\section*{Adatom diffusion through inequivalent fcc and hcp hollows}

\subsection*{Setup and claim}

I take a single Ir adatom on an unbounded, defect-free Ir(111) terrace and model its motion as hops between neighbouring threefold hollow sites. The fcc hollows form a triangular lattice whose nearest-neighbour distance is the surface lattice constant $a$. The hcp hollows form a second, equal lattice, shifted so that each hcp site sits at the centre of a triangle of fcc sites. Every fcc site then has three hcp neighbours, and every hcp site has three fcc neighbours.

Conventions: $k_f$ is the rate from an fcc site to \emph{each} of its three hcp neighbours, and $k_h$ is the rate from an hcp site to \emph{each} of its three fcc neighbours. The total escape rates are therefore $3k_f$ and $3k_h$. I write $\Gamma=k_f+k_h$. The diffusion coefficient $D$ is the tracer coefficient in two dimensions, defined by $\langle r^2\rangle/(4t)\to D$ at long times, where $\mathbf r$ is the displacement from the starting site. The claim is
\begin{equation}
D=\frac{a^2\,k_f k_h}{2\,(k_f+k_h)} .
\label{eq:claim}
\end{equation}

For the geometry I choose the lattice vectors $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(1/2,\sqrt3/2)$. The three steps from an fcc site to its hcp neighbours are
\begin{equation}
\boldsymbol\delta_1=\frac{\mathbf a_1+\mathbf a_2}{3},\qquad
\boldsymbol\delta_2=\boldsymbol\delta_1-\mathbf a_1,\qquad
\boldsymbol\delta_3=\boldsymbol\delta_1-\mathbf a_2 .
\label{eq:steps}
\end{equation}
Each has length $a/\sqrt3$, and their sum is zero. The steps from an hcp site back to its fcc neighbours are $-\boldsymbol\delta_1$, $-\boldsymbol\delta_2$ and $-\boldsymbol\delta_3$.

\subsection*{Route 1: decay of a long density wave}

Here I follow probabilities on the two sublattices. Let $P_f(\mathbf R,t)$ be the probability of finding the adatom at fcc site $\mathbf R$, and $P_h(\mathbf S,t)$ that of finding it at hcp site $\mathbf S$. Gain and loss give
\begin{equation}
\begin{aligned}
\dot P_f(\mathbf R)&=-3k_fP_f(\mathbf R)+k_h\sum_{j=1}^{3}P_h(\mathbf R+\boldsymbol\delta_j),\\
\dot P_h(\mathbf S)&=-3k_hP_h(\mathbf S)+k_f\sum_{j=1}^{3}P_f(\mathbf S-\boldsymbol\delta_j).
\end{aligned}
\label{eq:master}
\end{equation}
I define the transforms $\hat F(\mathbf q)=\sum_{\mathbf R}P_f(\mathbf R)e^{-i\mathbf q\cdot\mathbf R}$ and $\hat H(\mathbf q)=\sum_{\mathbf S}P_h(\mathbf S)e^{-i\mathbf q\cdot\mathbf S}$, using true positions in both phases. With $g(\mathbf q)=\sum_j e^{i\mathbf q\cdot\boldsymbol\delta_j}$ the infinite set of equations separates into pairs:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}\hat F\\ \hat H\end{pmatrix}
=\begin{pmatrix}-3k_f & k_h g\\ k_f g^* & -3k_h\end{pmatrix}
\begin{pmatrix}\hat F\\ \hat H\end{pmatrix}.
\label{eq:bloch}
\end{equation}

A solution proportional to $e^{-\lambda t}$ requires $(\lambda-3k_f)(\lambda-3k_h)-k_fk_h|g|^2=0$, or
\begin{equation}
\lambda^2-3\Gamma\lambda+k_fk_h\left(9-|g|^2\right)=0 .
\label{eq:char}
\end{equation}
At $\mathbf q=0$ I have $g=3$, and the roots are $0$ and $3\Gamma$. The first belongs to conserved total probability. The second is the rate at which the two sublattices exchange an initial imbalance. The root that starts from zero is
\begin{equation}
\lambda_s=\frac{3\Gamma}{2}\left[1-\sqrt{1-\frac{4k_fk_h\,(9-|g|^2)}{9\Gamma^2}}\,\right].
\label{eq:slow}
\end{equation}

Next I need $|g|^2$ at small $q$. Multiplying out the sum gives three diagonal terms and three pairs of conjugate terms. The differences of the steps are lattice vectors by \eqref{eq:steps}, so
\begin{equation}
9-|g|^2=2\left[3-\cos(\mathbf q\cdot\mathbf a_1)-\cos(\mathbf q\cdot\mathbf a_2)-\cos(\mathbf q\cdot(\mathbf a_1-\mathbf a_2))\right].
\label{eq:gsq}
\end{equation}
The quadratic part is $(\mathbf q\cdot\mathbf a_1)^2+(\mathbf q\cdot\mathbf a_2)^2+(\mathbf q\cdot(\mathbf a_1-\mathbf a_2))^2$. The three vectors have length $a$ and lie along axes $\pi/3$ apart, so the squared cosines of their angles with $\mathbf q$ add up to $3/2$ for every direction of $\mathbf q$. Hence
\begin{equation}
9-|g|^2=\frac32a^2q^2+O(q^4).
\label{eq:smallq}
\end{equation}

Expanding the square root in \eqref{eq:slow} to first order in $9-|g|^2$ gives
\begin{equation}
\lambda_s=\frac{k_fk_h}{3\Gamma}\left(9-|g|^2\right)+O(q^4)
=\frac{a^2k_fk_h}{2\Gamma}\,q^2+O(q^4).
\label{eq:disp}
\end{equation}

It remains to show that the coefficient of $q^2$ is $D$. I start the adatom at an fcc site placed at the origin. The transform of the total density is $\hat n=\hat F+\hat H=A_se^{-\lambda_st}+A_re^{-\lambda_rt}$, where $\lambda_r$ is the other root. At $\mathbf q=0$ conservation demands $\hat n=1$ at all times, which fixes $A_s=1$ and $A_r=0$ there. The two roots are distinct near $\mathbf q=0$, so the amplitudes are continuous at that point. I now set $\mathbf q=\boldsymbol\kappa/\sqrt t$ with fixed $\boldsymbol\kappa$ and let $t\to\infty$. The second term vanishes, and
\begin{equation}
\hat n\left(\boldsymbol\kappa/\sqrt t,\,t\right)\;\longrightarrow\;
\exp\left(-\frac{a^2k_fk_h}{2\Gamma}\,\kappa^2\right).
\label{eq:gauss}
\end{equation}
The left side is the characteristic function of $\mathbf r/\sqrt t$. The diffusion equation $\partial_tn=D\nabla^2n$ with a point source gives $\exp(-D\kappa^2)$ for the same quantity. Equating the exponents yields \eqref{eq:claim}.

\subsection*{Route 2: counting round trips between sublattices}

Here I follow one trajectory and use no equation for the probabilities. I start the clock when the adatom sits at an fcc site and cut its path into cycles. A cycle is one hop to an hcp site followed by one hop to an fcc site.

\emph{Displacement of a cycle.} The first hop is $\boldsymbol\delta_i$ and the second is $-\boldsymbol\delta_j$. Equal rates to the three neighbours make $i$ and $j$ independent and uniform on $\{1,2,3\}$. The cycle displacement is $\mathbf X=\boldsymbol\delta_i-\boldsymbol\delta_j$. Of the nine equally likely pairs, three have $i=j$ and return the adatom to its starting site. The other six lead to the six nearest fcc sites, one pair for each, at distance $a$. Therefore
\begin{equation}
\langle\mathbf X\rangle=0,\qquad
\langle X^2\rangle=\frac39\cdot0+\frac69\,a^2=\frac23a^2 .
\label{eq:cycle}
\end{equation}

\emph{Duration of a cycle.} The mean stay at an fcc site is $\tau_f=1/(3k_f)$, and at an hcp site it is $\tau_h=1/(3k_h)$. A cycle takes on average
\begin{equation}
\tau=\tau_f+\tau_h=\frac{1}{3k_f}+\frac{1}{3k_h}=\frac{k_f+k_h}{3k_fk_h}.
\label{eq:time}
\end{equation}

\emph{Long times.} Let $N(t)$ be the number of cycles completed by time $t$. Cycle durations are independent and identically distributed with finite mean, so the elementary renewal theorem gives $\langle N(t)\rangle/t\to1/\tau$. The hop directions are independent of the durations. With the hop times held fixed, displacements of different cycles are uncorrelated, and their squares add:
\begin{equation}
\langle r^2(t)\rangle=\langle N(t)\rangle\,\frac23a^2+\epsilon(t),
\qquad 0\le\epsilon(t)\le\frac{a^2}{3}.
\label{eq:sum}
\end{equation}
The term $\epsilon$ comes from a cycle that is half finished at time $t$. Its single hop has mean zero and is independent of the earlier ones, so it adds its own square and no cross term. Dividing by $4t$ removes $\epsilon$ in the limit:
\begin{equation}
D=\frac{1}{4\tau}\cdot\frac23a^2=\frac{a^2}{6(\tau_f+\tau_h)}
=\frac{a^2k_fk_h}{2(k_f+k_h)} .
\label{eq:renewal}
\end{equation}
This is \eqref{eq:claim} again.

The cycle picture also explains the form of the result. The two mean stays add, so the site with the longer stay contributes the larger part of $\tau$. For $k_f\to\infty$ at fixed $k_h$ I get $D\to a^2k_h/2$: the fcc sites become brief stopovers, and the hcp escape sets the pace. For $k_f=k_h=k$ the formula gives $D=a^2k/4$, which is the value for a total hop rate $3k$ with uncorrelated steps of squared length $a^2/3$.

The rate ratio $k_f/k_h$ is varied in the figure at fixed $a$ and $k_h$, with $D$ plotted in units of $a^2k_h$. The full result follows $a^2k_f/2$ while the fcc escape is the slow one, and it levels off towards $a^2k_h/2$ when the hcp escape is. The two limiting lines cross at $k_f=k_h$, where $D$ is half the value that either of them gives.

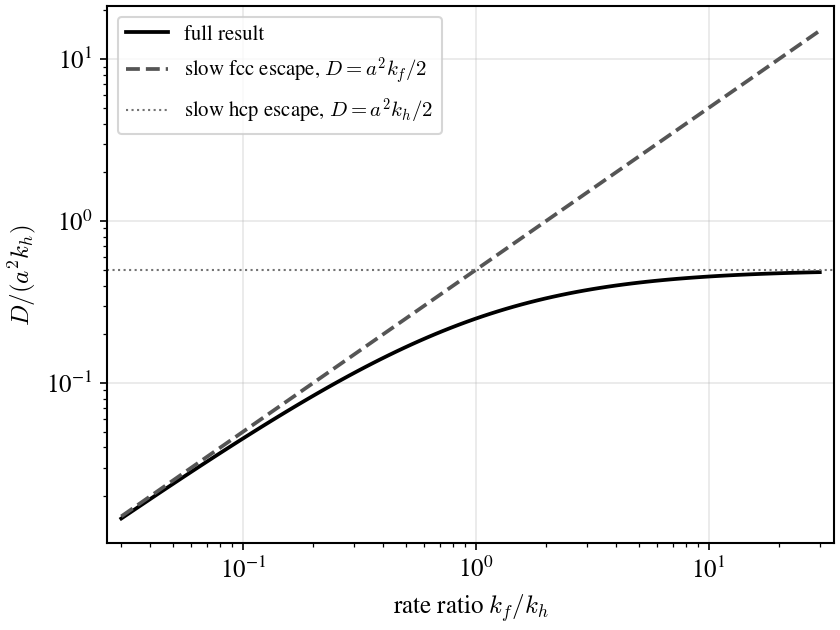

\subsection*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item one adatom on an unbounded terrace, with no steps, islands or other adatoms;
\item hops that join neighbouring hollows of opposite type;
\item equal probability for the three exits of a site, with no memory of the previous hop;
\item positive rates that are constant in time and the same at all sites of one type.
\end{itemize}

Route 1 assumes in addition that the waiting times are exponential, because \eqref{eq:master} contains constant rates and no ages of the occupied states. It uses translational symmetry to separate the wavevectors, and it identifies $D$ through the limit of small $q$ and long $t$. In return, \eqref{eq:slow} gives the slow decay rate at any wavevector.

Route 2 does not need exponential waiting times. It needs finite mean stays $\tau_f$ and $\tau_h$, independent successive stays, and directions independent of the stays. For other waiting-time distributions I start the clock on arrival at a site, and the middle form of \eqref{eq:renewal} then holds unchanged. The rates enter at the last step, through $\tau_f=1/(3k_f)$ and $\tau_h=1/(3k_h)$. This route gives the long-time mean square displacement but no decay rate at finite wavevector.

Neither derivation uses an Arrhenius law or a statement about which hollow is deeper.

\subsection*{Finite times}

With exponential waiting times I can also get the approach to the limit. A hop $\boldsymbol\delta$ changes $r^2$ by $2\mathbf r\cdot\boldsymbol\delta+\delta^2$. The average of the first term over the three exits is zero, and the second equals $a^2/3$. With $p_f(t)$ the probability of being on any fcc site,
\begin{equation}
\frac{d\langle r^2\rangle}{dt}=a^2\left[k_fp_f+k_h(1-p_f)\right],\qquad
\dot p_f=-3k_fp_f+3k_h(1-p_f).
\label{eq:rate}
\end{equation}
For a start on an fcc site, $p_f=(k_h+k_fe^{-3\Gamma t})/\Gamma$. Integration gives
\begin{equation}
\langle r^2\rangle=4Dt+\frac{a^2k_f(k_f-k_h)}{3\Gamma^2}\left(1-e^{-3\Gamma t}\right).
\label{eq:msd}
\end{equation}
The slope at $t=0$ is $a^2k_f$, as it must be for an adatom that has not yet left its fcc site. The offset saturates after a few times $1/(3\Gamma)$, and the slope becomes $4D$.

\subsection*{Numbers for a model terrace}

I now give the rates an Arrhenius form with a common prefactor $\nu$ and a common saddle energy. I assume that the hcp hollow is deeper than the fcc hollow by $\Delta$, and that the barrier out of the hcp hollow is $E_b$:
\begin{equation}
k_h=\nu e^{-E_b/k_BT},\qquad k_f=\nu e^{-(E_b-\Delta)/k_BT}.
\label{eq:arr}
\end{equation}
Inserting these in \eqref{eq:claim} gives
\begin{equation}
D=\frac{a^2\nu}{2}\,\frac{e^{-E_b/k_BT}}{1+e^{-\Delta/k_BT}} .
\label{eq:darr}
\end{equation}
For temperature-independent $a$, $\nu$, $E_b$ and $\Delta$, the local Arrhenius slope is
\begin{equation}
E_{\rm eff}=-\frac{d\ln D}{d(1/k_BT)}=E_b-\frac{\Delta}{e^{\Delta/k_BT}+1}.
\label{eq:eeff}
\end{equation}
The fraction multiplying $\Delta$ is the stationary fcc occupation $k_h/\Gamma$. The slope is thus the mean of the two barriers $E_b$ and $E_b-\Delta$, weighted by the occupations of the sites they belong to.

My assumed parameters are $a=$ 0.27 nm, $\nu=$ 1 per ps, $E_b=$ 0.3 eV and $\Delta=$ 20 meV. The results belong to this model and are not data for Ir. At 200 K I find:
\begin{itemize}
\item $k_f=$ 88.0 per ms and $k_h=$ 27.6 per ms;
\item a stationary fcc occupation of 0.239;
\item $D=$ 765 nm$^2$/s;
\item $E_{\rm eff}=$ 295.2 meV;
\item a sublattice relaxation time $1/(3\Gamma)$ of 2.89 $\mu$s.
\end{itemize}
After 0.1 s, an adatom that started on an fcc site has a root-mean-square displacement of 17.5 nm by \eqref{eq:msd}. The offset contributes 0.00967 nm$^2$ to the mean square, against 306 nm$^2$ from the linear term.